# Outgassing of a uniformly charged sheet: the diffusion distance

A fluoroelastomer gasket sheet of thickness $L$ = 2 mm holds dissolved nitrogen at uniform concentration $c_0$. At $t=0$ it is placed in vacuum, with both broad faces open and the edges sealed. The model takes:

- one-dimensional diffusion with constant $D$;
- concentration zero at both faces for $t>0$;
- $q(t)$ as the outward flux **per face**, in mol/(m² s).

The numbers use an assumed $D$ = 10⁻¹¹ m²/s and an assumed $c_0$ = 2 mol/m³, so they describe this model sheet.

## Wrong attempt: do not use

**Line 1.** Take a layer with an open face at $x=0$ and a sealed plane at $x=\ell$. The conditions $c(0,t)=0$ and $\partial c/\partial x=0$ at $x=\ell$ select the modes $\sin[(2n+1)\pi x/2\ell]$. Projecting the uniform charge onto them gives

$$c(x,t)=\sum_{n\ge0}\frac{4c_0}{(2n+1)\pi}\sin\frac{(2n+1)\pi x}{2\ell}\;e^{-(2n+1)^2\pi^2Dt/4\ell^2}.$$

**Line 2.** The outward flux at the open face is $D\,\partial c/\partial x$ at $x=0$:

$$q(t)=\frac{2c_0D}{\ell}\sum_{n\ge0}e^{-(2n+1)^2\pi^2Dt/4\ell^2}.$$

**Line 3.** "The sheet has thickness $L$, so the gas diffuses over $\ell=L$. Both faces release gas, so each one has this flux."

**Line 4 (wrong result).**

$$q_{\text{wrong}}(t)=\frac{2c_0D}{L}\sum_{n\ge0}e^{-(2n+1)^2\pi^2Dt/4L^2}.$$

## The symptom: too much gas

Integrate line 4 over all time, using $\sum_{n\ge0}(2n+1)^{-2}=\pi^2/8$:

$$\int_0^\infty q_{\text{wrong}}\,dt=\frac{2c_0D}{L}\cdot\frac{4L^2}{\pi^2D}\cdot\frac{\pi^2}{8}=c_0L .$$

That is the release through one face. Two faces give $2c_0L$, but the sheet was charged with $c_0L$ per unit area. In numbers, 0.00800 mol/m² leaves a sheet that held 0.00400 mol/m².

The early-time limit does not reveal the slip. Poisson summation turns line 2 into

$$q(t)=c_0\sqrt{\frac{D}{\pi t}}\left[1+2\sum_{m\ge1}(-1)^m e^{-m^2\ell^2/Dt}\right].$$

As $t\to0$ the bracket tends to 1 and $\ell$ drops out. Any choice of $\ell$ therefore passes that check.

## The faulty line

Lines 1 and 2 are correct for a layer with one sealed side. **Line 3 is the error.** With $\ell=L$, the sealed plane sits at the far face, which is in fact open.

The initial charge and the boundary conditions are unchanged when $x$ is replaced by $L-x$. The solution therefore obeys $c(x,t)=c(L-x,t)$, and its slope vanishes at $x=L/2$. No net flux crosses the mid-plane, so each face drains its own half of the sheet:

$$\ell=\frac{L}{2}.$$

## Mended derivation

Put $\ell=L/2$ into line 2. The prefactor becomes $2c_0D/(L/2)=4c_0D/L$, and in the exponent $4\ell^2=L^2$:

$$\boxed{q(t)=\frac{4c_0D}{L}\sum_{n\ge0}e^{-(2n+1)^2\pi^2Dt/L^2}}$$

**Gas balance.** The time integral is

$$\frac{4c_0D}{L}\cdot\frac{L^2}{\pi^2D}\cdot\frac{\pi^2}{8}=\frac{c_0L}{2}$$

per face. The two faces together release $c_0L$, which is the initial charge.

**Early times,** $Dt\ll L^2/4$: the Poisson form gives $q\to c_0\sqrt{D/(\pi t)}$.

**Late times,** $t\gg\tau$ with $\tau=L^2/(\pi^2D)$: term $n$ divided by term 0 is $e^{-4n(n+1)t/\tau}$, which tends to zero for $n\ge1$. One exponential remains:

$$q\to\frac{4c_0D}{L}\,e^{-t/\tau}.$$

## Size of the error

The wrong formula has the slowest time constant $4\tau$ and half the correct prefactor. At late times the ratio of the fluxes is therefore

$$\frac{q_{\text{wrong}}}{q}\to\frac12\,e^{3t/4\tau},$$

which grows without bound. The table compares the two series for the model sheet. The last row is the time at which the flux per face has fallen to a chosen target of 10⁻¹⁰ mol/(m² s).

| Quantity | Wrong, $\ell=L$ | Correct, $\ell=L/2$ |
|---|---|---|
| Slowest time constant (h) | 45.0 | 11.3 |
| Flux per face after 48 h (mol/(m² s)) | 6.89 × 10⁻⁹ | 5.63 × 10⁻¹⁰ |
| Time to reach the target (h) | 239 | 67.5 |

After 48 h the slip overstates the flux by a factor of 12.2. It also adds 171 h to the predicted pumping time. The flux ratio depends on $Dt/L^2$ alone, so the assumed $c_0$ cancels from it, while the assumed $D$ does not.

When does the choice of $\ell$ begin to show in the flux? The plot compares both series with the early-time law $c_0\sqrt{D/(\pi t)}$, for $L$ = 2 mm, $D$ = 10⁻¹¹ m²/s and $c_0$ = 2 mol/m³. The three curves start together; around $t=\tau$ = 11.3 h the correct flux bends away towards its steep exponential decay, while the wrong one stays close to the early-time law for much longer.

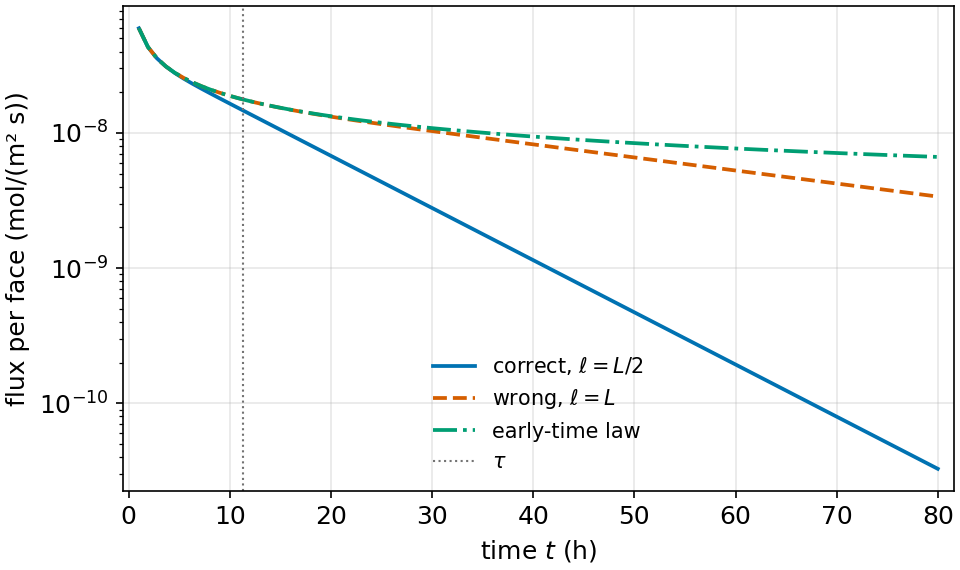

